\section*{The Kustaanheimo--Stiefel map and the oscillator--Coulomb duality}

\textbf{Conventions.} A particle of mass $m$ moves in $D\ge 2$ dimensions in the potential $-k/r$ with $k>0$, without spin or relativistic terms. A bound state has $E<0$ and a wave function that is bounded and square integrable. Oscillator coordinates are $u_a$, with $u^2=\sum_a u_a^2$ and $r=u^2$. Hence $u$ has the dimension of the square root of a length, the oscillator's pseudo-energy is $k$ (energy times length), and its frequency $\omega$ has the dimension of a velocity.

\subsection*{Problem 1. A map from four dimensions to three}

Let $z_1=u_1+iu_2$, $z_2=u_3+iu_4$ and
\begin{equation}
x_1+ix_2=2z_1^*z_2,\qquad x_3=|z_1|^2-|z_2|^2 .
\label{ks}
\end{equation}
Show that $r=|\mathbf x|=u^2$, find which points $u$ share one image, and relate the Laplacians $\Delta_u$ and $\Delta_x$.

\textbf{Solution.} The length follows from
\begin{equation}
r^2=4|z_1|^2|z_2|^2+\left(|z_1|^2-|z_2|^2\right)^2=\left(|z_1|^2+|z_2|^2\right)^2=u^4 .
\end{equation}
The image fixes $|z_1|^2=(r+x_3)/2$ and $|z_2|^2=(r-x_3)/2$. If both are nonzero, it also fixes the relative phase of $z_1$ and $z_2$. What remains free is the common phase,
\begin{equation}
(z_1,z_2)\to(e^{i\theta}z_1,e^{i\theta}z_2),
\end{equation}
and the same holds if one of the two vanishes. For $r>0$ the preimage of a point is therefore a circle of radius $u$. A function of $u$ is a function of $\mathbf x$ if and only if it is constant on these circles:
\begin{equation}
\left(u_1\partial_2-u_2\partial_1+u_3\partial_4-u_4\partial_3\right)\psi=0 .
\label{constraint}
\end{equation}

In real form $x_1=2(u_1u_3+u_2u_4)$ and $x_2=2(u_1u_4-u_2u_3)$, so the gradients are
\begin{equation}
\begin{aligned}
\nabla x_1&=2(u_3,u_4,u_1,u_2),\\
\nabla x_2&=2(u_4,-u_3,-u_2,u_1),\\
\nabla x_3&=2(u_1,u_2,-u_3,-u_4).
\end{aligned}
\end{equation}
They are mutually orthogonal, each has squared length $4u^2$, and $\Delta_u x_i=0$. The chain rule gives
\begin{equation}
\Delta_u\psi=\sum_{ij}(\nabla x_i\cdot\nabla x_j)\frac{\partial^2\psi}{\partial x_i\partial x_j}+\sum_i(\Delta_u x_i)\frac{\partial\psi}{\partial x_i}=4u^2\,\Delta_x\psi .
\label{lap}
\end{equation}

The volume elements follow from the same gradients. The map stretches three directions by $2u$ each, and the fibre has length $2\pi u$. Integrating over the fibre yields
\begin{equation}
\int f(\mathbf x(u))\,d^4u=\int f(\mathbf x)\,\frac{2\pi u}{(2u)^3}\,d^3x=\frac{\pi}{4}\int\frac{f(\mathbf x)}{r}\,d^3x .
\label{measure}
\end{equation}

\subsection*{Problem 2. The three-dimensional Coulomb levels}

Turn the Coulomb problem in $D=3$ into a constrained oscillator. Find its energies and degeneracies.

\textbf{Solution.} Insert \eqref{lap} into the Schr\"odinger equation and multiply by $u^2=r$:
\begin{equation}
-\frac{\hbar^2}{8m}\Delta_u\psi-E\,u^2\psi=k\,\psi .
\label{osc4}
\end{equation}
This is an isotropic oscillator with
\begin{equation}
M=4m,\qquad \tfrac12M\omega^2=-E\ \Rightarrow\ \omega=\sqrt{\frac{-E}{2m}},
\label{dict}
\end{equation}
and pseudo-energy $k$. The Coulomb energy sets the frequency, and the Coulomb strength is the eigenvalue.

The two sets of states correspond. A bounded solution on $u\neq0$ extends smoothly through $u=0$, because an isolated point is a removable singularity for bounded solutions of this elliptic equation. By \eqref{measure} its norm in $u$-space is proportional to $\int|\psi|^2r^{-1}d^3x$. This is finite near the origin because $\psi$ is bounded, and finite far away because $\psi$ is square integrable. Conversely, an oscillator eigenfunction is a polynomial times a Gaussian. If it obeys \eqref{constraint}, it descends to a bounded, square-integrable solution of the Coulomb problem.

The four-dimensional oscillator has the levels
\begin{equation}
k=\hbar\omega(N+2),\qquad N=0,1,2,\dots
\end{equation}
Use circular quanta in the planes $(u_1,u_2)$ and $(u_3,u_4)$. Plane $j$ holds $a_j$ quanta of angular momentum $+\hbar$ and $b_j$ quanta of $-\hbar$, so that $N=a_1+b_1+a_2+b_2$. Condition \eqref{constraint} says that the total of the two planar angular momenta vanishes:
\begin{equation}
a_1+a_2=b_1+b_2\equiv n-1,\qquad N=2(n-1),\qquad n=1,2,\dots
\end{equation}
Thus $k=2\hbar\omega n$, and $E=-2m\omega^2$ gives
\begin{equation}
E_n=-\frac{mk^2}{2\hbar^2n^2}.
\label{e3}
\end{equation}
There are $n$ ways to choose $(a_1,a_2)$ and $n$ ways to choose $(b_1,b_2)$, so the degeneracy is $n^2$. It equals $\sum_{l=0}^{n-1}(2l+1)$, the number of states with orbital quantum numbers $l=0,\dots,n-1$.

\subsection*{Problem 3. The radial map in $D$ dimensions}

Let $\psi=R(r)Y_l$, where $Y_l$ is a hyperspherical harmonic in $D$ dimensions. For $D=2$ take $l=|m_l|$, with $m_l$ the integer planar angular momentum. Show that $r=u^2$ turns the radial Coulomb equation into that of an oscillator, and find its dimension $d$ and angular momentum $L$.

\textbf{Solution.} The radial Coulomb equation is
\begin{equation}
-\frac{\hbar^2}{2m}\left[R_{rr}+\frac{D-1}{r}R_r-\frac{l(l+D-2)}{r^2}R\right]-\frac{k}{r}R=ER .
\label{radc}
\end{equation}
With $\partial_r=(2u)^{-1}\partial_u$,
\begin{equation}
R_r=\frac{R_u}{2u},\qquad R_{rr}=\frac{1}{4u^2}\left(R_{uu}-\frac{R_u}{u}\right).
\end{equation}
The bracket in \eqref{radc} becomes
\begin{equation}
\frac{1}{4u^2}\left[R_{uu}+\frac{2D-3}{u}R_u-\frac{4l(l+D-2)}{u^2}R\right].
\label{bracket}
\end{equation}
A radial Laplacian in $d$ dimensions has the coefficient $d-1$ in the first-derivative term and $L(L+d-2)$ in the centrifugal term. Matching the first gives $d=2D-2$. The second then requires $L(L+2D-4)=2l(2l+2D-4)$, which $L=2l$ satisfies. Hence
\begin{equation}
d=2D-2,\qquad L=2l .
\label{dl}
\end{equation}
Multiplication of \eqref{radc} by $u^2$ produces
\begin{equation}
-\frac{\hbar^2}{2M}\left[R_{uu}+\frac{d-1}{u}R_u-\frac{L(L+d-2)}{u^2}R\right]+\frac12M\omega^2u^2R=kR,
\label{rado}
\end{equation}
with $M$ and $\omega$ from \eqref{dict}. For $D=3$ this has $d=4$, in agreement with Problem 2.

\subsection*{Problem 4. The levels in $D$ dimensions}

Solve \eqref{rado} and deduce the Coulomb spectrum.

\textbf{Solution.} Near $u=0$ the solutions behave as $u^L$ and $u^{-(L+d-2)}$. For $L=0$, $d=2$ these exponents coincide, and the second solution behaves as $\ln u$. Boundedness selects $u^L$. Set
\begin{equation}
\beta=\frac{M\omega}{\hbar},\qquad s=\beta u^2,\qquad R=u^Le^{-s/2}F(s).
\end{equation}
Substitution in \eqref{rado} and division by $4\beta$ give Kummer's equation
\begin{equation}
sF''+\left(L+\tfrac d2-s\right)F'-aF=0,\qquad a=\frac12\left(L+\frac d2-\frac{k}{\hbar\omega}\right).
\end{equation}
The coefficients of the power series $F=\sum_jc_js^j$ obey
\begin{equation}
\frac{c_{j+1}}{c_j}=\frac{j+a}{(j+1)(j+L+d/2)} .
\end{equation}
If the series does not end, this ratio tends to $1/j$. Then $F$ grows as $e^s$ times a power of $s$, $R$ grows as $e^{s/2}$ times a power, and $R$ is not square integrable. The series must end, so $a=-n_r$ with $n_r=0,1,2,\dots$, and
\begin{equation}
k=\hbar\omega\left(N+\frac d2\right),\qquad N=2n_r+L .
\label{osclev}
\end{equation}
Now insert \eqref{dl} and define $n=n_r+l+1$:
\begin{equation}
k=\hbar\omega(2n_r+2l+D-1)=2\hbar\omega\left(n+\frac{D-3}{2}\right).
\end{equation}
With $E=-2m\omega^2$ the spectrum is
\begin{equation}
\boxed{E_n=-\frac{mk^2}{2\hbar^2\left(n+\frac{D-3}{2}\right)^2}},\qquad n=1,2,\dots,\quad l=0,\dots,n-1 .
\label{ed}
\end{equation}
The quantum numbers $n_r$ and $l$ enter through their sum. The reason lies in the oscillator: its level depends on $N=2(n_r+l)$ alone. For $D=3$ the result reduces to \eqref{e3}.

\subsection*{Problem 5. The two-dimensional exciton by the Levi-Civita map}

An electron and a hole move in a plane with isotropic parabolic bands and reduced mass $\mu$. They attract each other by $-k/r$ with $k=e^2/(4\pi\varepsilon_0\varepsilon)$, where $\varepsilon$ is a uniform relative permittivity. Let
\begin{equation}
\mathrm{Ry}^*=\frac{\mu k^2}{2\hbar^2},\qquad a^*=\frac{\hbar^2}{\mu k}.
\end{equation}
By \eqref{e3}, $\mathrm{Ry}^*$ is the ground-state binding energy of the three-dimensional exciton with the same $\mu$ and $k$. Use
\begin{equation}
x+iy=(u_1+iu_2)^2
\label{lc}
\end{equation}
to find the levels of the relative motion and their degeneracies. Show that the ground state is bound by $4\,\mathrm{Ry}^*$.

\textbf{Solution.} Here $x=u_1^2-u_2^2$, $y=2u_1u_2$ and $r=u^2$. The gradients
\begin{equation}
\nabla x=2(u_1,-u_2),\qquad \nabla y=2(u_2,u_1)
\end{equation}
are orthogonal with squared length $4u^2$, and $x$ and $y$ are harmonic. As in Problem 1, $\Delta_u=4u^2\Delta_x$ on functions of $(x,y)$. The relative motion becomes a planar oscillator,
\begin{equation}
-\frac{\hbar^2}{8\mu}\Delta_u\psi+2\mu\omega^2u^2\psi=k\psi,\qquad E=-2\mu\omega^2,
\end{equation}
with the levels $k=\hbar\omega(N+1)$.

The points $u$ and $-u$ have the same image. A single-valued function of $(x,y)$ therefore obeys
\begin{equation}
\psi(-u)=\psi(u).
\label{parity}
\end{equation}
This parity condition takes the place of the circle condition \eqref{constraint}. Oscillator states of level $N$ have parity $(-1)^N$, so $N=2(n-1)$ and
\begin{equation}
k=\hbar\omega(2n-1),\qquad E_n=-\frac{\mathrm{Ry}^*}{\left(n-\frac12\right)^2}.
\label{e2}
\end{equation}
This is \eqref{ed} with $D=2$ and $m=\mu$. The ground state, $n=1$, is the oscillator's ground state and has
\begin{equation}
E_1=-4\,\mathrm{Ry}^* .
\end{equation}
The factor 4 comes from the zero-point term. With $N=0$ the planar oscillator has $k=\hbar\omega$ and the four-dimensional one has $k=2\hbar\omega$. At equal $k$ the planar frequency is twice as large, and $|E|$ scales as $\omega^2$.

All $N+1$ states of an even level satisfy \eqref{parity}, so the degeneracy is $2n-1$. It consists of the values $m_l=-(n-1),\dots,n-1$. Without the parity condition, $N=1$ would add a false level at $-\mathrm{Ry}^*$, between $E_1=-4\,\mathrm{Ry}^*$ and $E_2=-\frac49\,\mathrm{Ry}^*$.

The energy $E$ is varied in the figure at fixed $\mu$ and $k$, and the planar oscillator levels $\hbar\omega(N+1)$ are plotted in units of $k$ for $N=0,1,2$. The even curves meet the horizontal line, where the level equals the pseudo-energy $k$, at $E_1=-4\,\mathrm{Ry}^*$ for $N=0$ and at $E_2=-\frac49\,\mathrm{Ry}^*$ for $N=2$. The curve for $N=1$ meets it at $-\mathrm{Ry}^*$, the false level that the parity condition removes.

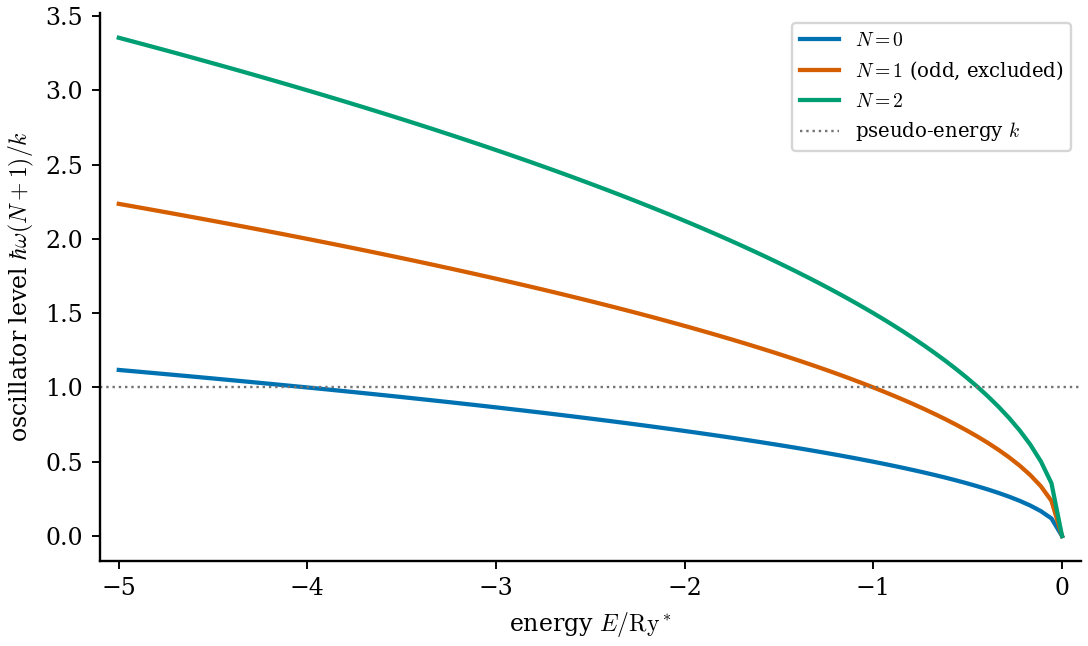

\subsection*{Problem 6. Energies and size in a model semiconductor layer}

A model semiconductor layer of zero thickness has an assumed reduced mass of 0.06 free-electron masses and an assumed relative permittivity of 12, the same inside and around the layer. Compute the binding energies for $n=1$ and $n=2$. Find the mean electron--hole distance and the mean potential energy in the ground state.

\textbf{Solution.} The scales of the model are $\mathrm{Ry}^*=$ 5.67 meV and $a^*=$ 10.6 nm. Equation \eqref{e2} gives:

\begin{center}
\begin{tabular}{lll}
$n$ & binding energy & value (meV)\\
1 & $4\,\mathrm{Ry}^*$ & 22.7\\
2 & $\frac49\,\mathrm{Ry}^*$ & 2.52
\end{tabular}
\end{center}

The two levels are 20.2 meV apart.

For $n=1$ the frequency is $\omega=k/\hbar$, and the Gaussian of the oscillator becomes an exponential in $r$:
\begin{equation}
\psi\propto e^{-M\omega u^2/(2\hbar)}=e^{-2\mu\omega u^2/\hbar}=e^{-2r/a^*} .
\end{equation}
The area element is $d^2x=4u^2\,d^2u$. The double covering of the plane cancels in a ratio, so with $c=4/a^*$
\begin{equation}
\langle r\rangle=\frac{\int_0^\infty u^5e^{-cu^2}du}{\int_0^\infty u^3e^{-cu^2}du}=\frac{1/c^3}{1/(2c^2)}=\frac2c=\frac{a^*}{2},
\end{equation}
which is 5.29 nm in the model. In the same way
\begin{equation}
\left\langle\frac1r\right\rangle=\frac{\int_0^\infty u\,e^{-cu^2}du}{\int_0^\infty u^3e^{-cu^2}du}=\frac{1/(2c)}{1/(2c^2)}=c=\frac4{a^*} .
\end{equation}
Since $k/a^*=2\,\mathrm{Ry}^*$, the mean potential energy is $-8\,\mathrm{Ry}^*$, or −45.4 meV. The mean kinetic energy is then $E_1+8\,\mathrm{Ry}^*=4\,\mathrm{Ry}^*$. The ratio of the mean potential energy to the mean kinetic energy is $-2$, as the virial theorem requires for a $1/r$ potential.